\section*{Jacobi and hyperspherical reduction of the $N$-body kinetic energy}

\subsection*{Statement}

Consider $N\ge2$ nonrelativistic particles with constant isotropic masses $m_i$ and positions $\mathbf r_i$ in $D$ dimensions, and let $d=D(N-1)\ge2$. Write $M_j$ and $\mathbf C_j$ for the total mass and the centre of mass of the first $j$ particles, with $M=M_N$ and $\mathbf C=\mathbf C_N$. For an arbitrary reference mass $\mu>0$, the mass-scaled Jacobi vectors are
\begin{equation}\label{eq:jacobi}
\boldsymbol\rho_j=\sqrt{\frac{\mu_j}{\mu}}\,(\mathbf r_{j+1}-\mathbf C_j),\qquad
\mu_j=\frac{M_jm_{j+1}}{M_{j+1}},\qquad j=1,\dots,N-1 .
\end{equation}
Their components form a vector $\mathbf x$ in $d$ dimensions. Its length $R$ is the hyperradius, and its direction $\Omega$ stands for the $d-1$ hyperangles. The kinetic energy is the sum of the centre-of-mass term $-\hbar^2\nabla_{\mathbf C}^2/2M$ and the internal part
\begin{equation}\label{eq:T}
T=-\frac{\hbar^2}{2\mu}\left[\frac{\partial^2}{\partial R^2}+\frac{d-1}{R}\frac{\partial}{\partial R}-\frac{\Lambda^2}{R^2}\right].
\end{equation}
The operator $\Lambda^2$ acts on $\Omega$. Its eigenfunctions, the hyperspherical harmonics $Y_K$, obey
\begin{equation}\label{eq:eigen}
\Lambda^2Y_K=K(K+d-2)\,Y_K,\qquad K=0,1,2,\dots
\end{equation}
For $\psi=R^{-(d-1)/2}u(R)Y_K(\Omega)$, the operator $T$ acts on $u$ as
\begin{equation}\label{eq:barrier}
T_K=-\frac{\hbar^2}{2\mu}\frac{\mathrm d^2}{\mathrm dR^2}+\frac{\hbar^2B_K}{2\mu R^2},\qquad
B_K=\Bigl(K+\frac{d-1}{2}\Bigr)\Bigl(K+\frac{d-3}{2}\Bigr).
\end{equation}
Problems 1 to 4 prove these statements. Problems 5 to 7 apply them to a trion in a monolayer.

\subsection*{Problem 1. Removal of the centre of mass}

Show that
\begin{equation}\label{eq:split}
-\sum_{i=1}^N\frac{\hbar^2}{2m_i}\nabla_i^2=-\frac{\hbar^2}{2M}\nabla_{\mathbf C}^2-\frac{\hbar^2}{2\mu}\nabla_{\mathbf x}^2 ,
\end{equation}
and that renumbering the particles transforms $\mathbf x$ orthogonally.

\paragraph{Solution.}
Insert $M_{j+1}\mathbf C_{j+1}=M_j\mathbf C_j+m_{j+1}\mathbf r_{j+1}$ and expand the squares to obtain
\begin{equation}
M_j|\mathbf C_j|^2+m_{j+1}|\mathbf r_{j+1}|^2=M_{j+1}|\mathbf C_{j+1}|^2+\mu_j|\mathbf r_{j+1}-\mathbf C_j|^2 .
\end{equation}
The last term is $\mu|\boldsymbol\rho_j|^2$. In the sum over $j$ the intermediate centres of mass cancel, and $\mathbf C_1=\mathbf r_1$ gives
\begin{equation}\label{eq:norm}
\sum_{i=1}^N m_i|\mathbf r_i|^2=M|\mathbf C|^2+\mu R^2 .
\end{equation}
The linear map from the coordinates $\sqrt{m_i}\,\mathbf r_i$ to $(\sqrt M\,\mathbf C,\sqrt\mu\,\mathbf x)$ therefore preserves length, so it is orthogonal. An orthogonal map leaves the Laplacian unchanged, which is \eqref{eq:split}.

A renumbering preserves $\mathbf C$ and, by \eqref{eq:norm}, also $R$. The new Jacobi vectors are linear in the position differences, which are linear in $\mathbf x$. The new vector $\mathbf x'$ is thus a linear image of $\mathbf x$ with the same length, and the transformation is orthogonal.

\subsection*{Problem 2. Separation of the hyperradius}

With $\partial_a=\partial/\partial x_a$, define
\begin{equation}
\Lambda^2=-\sum_{a<b}L_{ab}^2,\qquad L_{ab}=x_a\partial_b-x_b\partial_a .
\end{equation}
Show that $\Lambda^2$ acts on the hyperangles and that $T=-\hbar^2\nabla_{\mathbf x}^2/2\mu$ has the form \eqref{eq:T}.

\paragraph{Solution.}
Each $L_{ab}$ generates a rotation and annihilates $R$, so it differentiates along the sphere of fixed $R$. For $a\ne b$,
\begin{equation}
L_{ab}^2=x_a^2\partial_b^2+x_b^2\partial_a^2-2x_ax_b\partial_a\partial_b-x_a\partial_a-x_b\partial_b .
\end{equation}
Introduce $S=\sum_ax_a\partial_a=R\,\partial/\partial R$, for which $\sum_{a,b}x_ax_b\partial_a\partial_b=S^2-S$. Summed over pairs, the second-order terms give $R^2\nabla_{\mathbf x}^2-(S^2-S)$. Each index occurs in $d-1$ pairs, so the first-order terms give $-(d-1)S$. Hence
\begin{equation}\label{eq:casimir}
\Lambda^2=S(S+d-2)-R^2\nabla_{\mathbf x}^2 .
\end{equation}
Since $S(S+d-2)=R^2\partial_R^2+(d-1)R\,\partial_R$, solving for the Laplacian yields \eqref{eq:T}.

\subsection*{Problem 3. The angular spectrum}

Show that \eqref{eq:eigen} lists all eigenvalues of $\Lambda^2$, with multiplicities
\begin{equation}\label{eq:count}
n_K=\binom{K+d-1}{d-1}-\binom{K+d-3}{d-1},
\end{equation}
where the second term is omitted for $K<2$.

\paragraph{Solution.}
Let $P$ be a homogeneous polynomial of degree $K$ that is harmonic, $\nabla_{\mathbf x}^2P=0$. Then $SP=KP$, and \eqref{eq:casimir} shows that $Y_K=P/R^K$ satisfies \eqref{eq:eigen}.

Let $\mathcal P_K$ be the space of real homogeneous polynomials of degree $K$; its dimension is the first binomial coefficient in \eqref{eq:count}. The form $(p,q)=p(\partial_1,\dots,\partial_d)\,q$ is a scalar product on it, because the monomials are orthogonal and have positive norms. For $p$ in $\mathcal P_{K-2}$ one has $(R^2p,q)=(p,\nabla_{\mathbf x}^2q)$. The harmonic polynomials are therefore the orthogonal complement of $R^2\mathcal P_{K-2}$ in $\mathcal P_K$, and subtracting dimensions gives \eqref{eq:count}.

Repeating this decomposition writes every polynomial on the unit sphere as a sum of harmonics. Polynomials are dense there by the Stone--Weierstrass theorem, so the harmonics are complete. Rotations preserve the measure on the sphere, so $\Lambda^2$ is Hermitian. An eigenfunction with any other eigenvalue would be orthogonal to a complete set and would vanish.

\subsection*{Problem 4. The centrifugal barrier}

Derive \eqref{eq:barrier}, and show that $B_0=15/4$ for three particles in three dimensions and $B_0=3/4$ for three particles in a plane.

\paragraph{Solution.}
Put $s=(d-1)/2$ and $\psi=f(R)Y_K$, with $Y_K$ normalised on the unit sphere. The volume element is $R^{2s}\,\mathrm dR\,\mathrm d\Omega$, so $u=R^sf$ has the squared norm $\int_0^\infty|u|^2\,\mathrm dR$. Differentiation of $f=R^{-s}u$ gives
\begin{equation}
f''+\frac{2s}{R}f'=R^{-s}\left[u''-\frac{s(s-1)}{R^2}\,u\right].
\end{equation}
Adding the angular eigenvalue to $s(s-1)$ produces
\begin{equation}
B_K=K(K+2s-1)+s(s-1)=(K+s)(K+s-1),
\end{equation}
which is \eqref{eq:barrier}. For $N=3$, $D=3$ one has $d=6$ and $B_0=\frac52\cdot\frac32=\frac{15}{4}$. For $N=3$, $D=2$ one has $d=4$ and $B_0=\frac32\cdot\frac12=\frac34$. In both cases the barrier is repulsive although $\psi$ has no angular dependence.

\subsection*{Problem 5. An attractive potential proportional to $1/R$}

Let $g>0$ and $\nu=K+(d-1)/2$. Admit functions $u=R^\nu w(R)$ with $w$ smooth up to $R=0$ and rapidly decreasing at infinity. Show that the lowest state of $T_K-g/R$ is
\begin{equation}\label{eq:coulomb}
u\propto R^\nu\exp(-\kappa R),\quad
\kappa=\frac{\mu g}{\hbar^2\nu},\quad
E=-\frac{\mu g^2}{2\hbar^2\nu^2},\quad
\langle R\rangle=\frac{2\nu+1}{2\kappa}.
\end{equation}

\paragraph{Solution.}
Define $A=\mathrm d/\mathrm dR+\kappa-\nu/R$ and $A^\dagger=-\mathrm d/\mathrm dR+\kappa-\nu/R$. Their product is
\begin{equation}
A^\dagger A=-\frac{\mathrm d^2}{\mathrm dR^2}+\frac{\nu(\nu-1)}{R^2}-\frac{2\kappa\nu}{R}+\kappa^2 .
\end{equation}
Since $B_K=\nu(\nu-1)$, the stated $\kappa$ gives
\begin{equation}
T_K-\frac gR=\frac{\hbar^2}{2\mu}\bigl(A^\dagger A-\kappa^2\bigr).
\end{equation}
On integration by parts the boundary term $u^*Au$ is of order $R^{2\nu}$ at the origin and vanishes. The expectation value of $A^\dagger A$ is then $\int_0^\infty|Au|^2\,\mathrm dR\ge0$. The least energy, $-\hbar^2\kappa^2/2\mu$, is reached when $Au=0$, and this equation has the solution stated. The mean radius is the ratio of the integrals of $R^{2\nu+1}\exp(-2\kappa R)$ and $R^{2\nu}\exp(-2\kappa R)$, which is $(2\nu+1)/2\kappa$.

\subsection*{Problem 6. The trion in hyperspherical coordinates}

Model the negative trion of a monolayer semiconductor such as MoS$_2$ by two electrons (particles 1 and 2, effective mass $m_e$) and a hole (particle 3, effective mass $m_h$) in a plane. Assume a constant relative permittivity $\varepsilon$, so that in SI units
\begin{equation}
V=\gamma\left(\frac1{r_{12}}-\frac1{r_{13}}-\frac1{r_{23}}\right),\qquad
\gamma=\frac{e^2}{4\pi\varepsilon_0\varepsilon},
\end{equation}
with $r_{ij}=|\mathbf r_i-\mathbf r_j|$. Choose $\mu=m_em_h/(m_e+m_h)$ and put $\sigma=m_e/m_h$. Find the Jacobi vectors and the barriers, and show that the average of $V$ over $\Omega$ is
\begin{equation}\label{eq:Z}
\overline V(R)=-\frac{Z\gamma}{R},\qquad Z=4-\sqrt{2(1+\sigma)} .
\end{equation}

\paragraph{Solution.}
Here $\mu_1=m_e/2$ and $\mu_2=2m_em_h/(2m_e+m_h)$, so \eqref{eq:jacobi} becomes
\begin{equation}
\boldsymbol\rho_1=b_1(\mathbf r_2-\mathbf r_1),\qquad
\boldsymbol\rho_2=b_2\Bigl(\mathbf r_3-\frac{\mathbf r_1+\mathbf r_2}{2}\Bigr),
\end{equation}
with $b_1^2=(1+\sigma)/2$ and $b_2^2=2(1+\sigma)/(1+2\sigma)$. With $d=4$, the eigenvalues of $\Lambda^2$ are $K(K+2)$, their multiplicities are $n_K=(K+1)^2$, and $B_K=3/4,\ 15/4,\ 35/4$ for $K=0,1,2$.

Write $|\boldsymbol\rho_1|=R\cos\alpha$ and $|\boldsymbol\rho_2|=R\sin\alpha$ with $0\le\alpha\le\pi/2$, and let $\varphi_1,\varphi_2$ be the polar angles of the two vectors. The volume element is $R^3\sin\alpha\cos\alpha\,\mathrm dR\,\mathrm d\alpha\,\mathrm d\varphi_1\mathrm d\varphi_2$. The normalised weight of $\alpha$ is therefore $2\sin\alpha\cos\alpha$, and
\begin{equation}
\overline{1/|\boldsymbol\rho_1|}=\int_0^{\pi/2}\frac{2\sin\alpha\cos\alpha}{R\cos\alpha}\,\mathrm d\alpha=\frac2R .
\end{equation}
By Problem 1, any pair can be numbered first through an orthogonal transformation, which preserves averages over the sphere. A pair of reduced mass $\mu_{ij}$ then has $r_{ij}=\sqrt{\mu/\mu_{ij}}\,|\boldsymbol\rho_1'|$, whence
\begin{equation}
\overline{1/r_{ij}}=\frac2R\sqrt{\frac{\mu_{ij}}{\mu}} .
\end{equation}
Each electron--hole pair has $\mu_{ij}=\mu$ and contributes $-2\gamma/R$. The electron pair contributes $2b_1\gamma/R$. The sum is \eqref{eq:Z}.

\subsection*{Problem 7. The $K=0$ channel of the trion}

Take the electrons in a spin singlet and $0<\sigma<7$, so that $Z>0$. Show that the least internal energy $E_0$ of a wave function with $K=0$ and the exciton ground-state energy $E_X$ are
\begin{equation}\label{eq:energies}
E_0=-\frac{4Z^2}{9}E_*,\qquad E_X=-4E_*,\qquad E_*=\frac{\mu\gamma^2}{2\hbar^2},
\end{equation}
both measured from the energy of separated carriers at rest. Decide whether this channel binds the second electron. Evaluate the results for the assumed parameters $m_e=0.5\,m_0$, $m_h=0.6\,m_0$ and $\varepsilon=8$, where $m_0$ is the free-electron mass; the values belong to the model and are not data of MoS$_2$.

\paragraph{Solution.}
A function with $K=0$ depends on $R$ alone. It is symmetric under exchange of the electrons, as the singlet requires. Its energy is the expectation value of $T_0+\overline V$, so with $a_*=\hbar^2/\mu\gamma$ the function $u$ moves in the potential
\begin{equation}
U(R)=E_*\left[\frac34\Bigl(\frac{a_*}{R}\Bigr)^2-2Z\,\frac{a_*}{R}\right].
\end{equation}
Its minimum is $U_{\min}=-4Z^2E_*/3$, at $R_{\min}=3a_*/4Z$. Equation \eqref{eq:coulomb} with $\nu=3/2$ and $g=Z\gamma$ gives $E_0$ and $\langle R\rangle=3a_*/Z$.

The exciton is the case $N=2$, $d=2$ with the same $\mu$, and $R$ is then the electron--hole distance. The energy in \eqref{eq:coulomb} rises with $K$, so the ground state has $\nu=1/2$, and $g=\gamma$ gives $E_X$.

The assumed parameters give $\mu=0.273\,m_0$, $b_1=0.957$, $b_2=1.17$ and $Z=2.09$, with the scales $E_*=58.0$~meV and $a_*=1.55$~nm. The well has its minimum $U_{\min}=-336$~meV at $R_{\min}=0.558$~nm. Its lowest state has
\begin{equation}
E_0=-112\ \mathrm{meV},\qquad \langle R\rangle=2.23\ \mathrm{nm},
\end{equation}
while $E_X=-232$~meV.

The threshold for break-up into an exciton and a distant electron at rest is $E_X$. By \eqref{eq:energies},
\begin{equation}
\frac{E_0}{E_X}=\frac{Z^2}{9}<\frac{(4-\sqrt2)^2}{9}<1
\end{equation}
throughout $0<\sigma<7$. For the assumed parameters the ratio is 0.483, and $E_0$ lies 120~meV above the threshold. The $K=0$ channel thus binds the three carriers against complete separation but not against the loss of one electron. Any trion state of this model below $E_X$ must contain harmonics with $K>0$.

The bottom of the well $U(R)$ dips below the threshold $E_X$, but the lowest level $E_0$ stays above it, as the figure shows for $m_e=0.5\,m_0$, $m_h=0.6\,m_0$ and $\varepsilon=8$. The zero-point energy of the hyperradial motion, $E_0-U_{\min}=224$ meV, exceeds the 104 meV by which the minimum lies below $E_X$. The mean hyperradius $\langle R\rangle=2.23$ nm is four times $R_{\min}$ and lies well outside the deep part of the well.

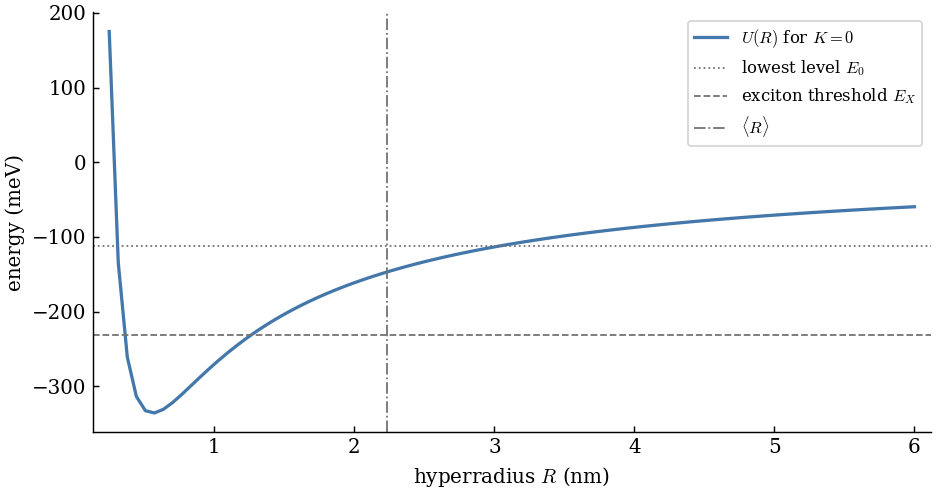

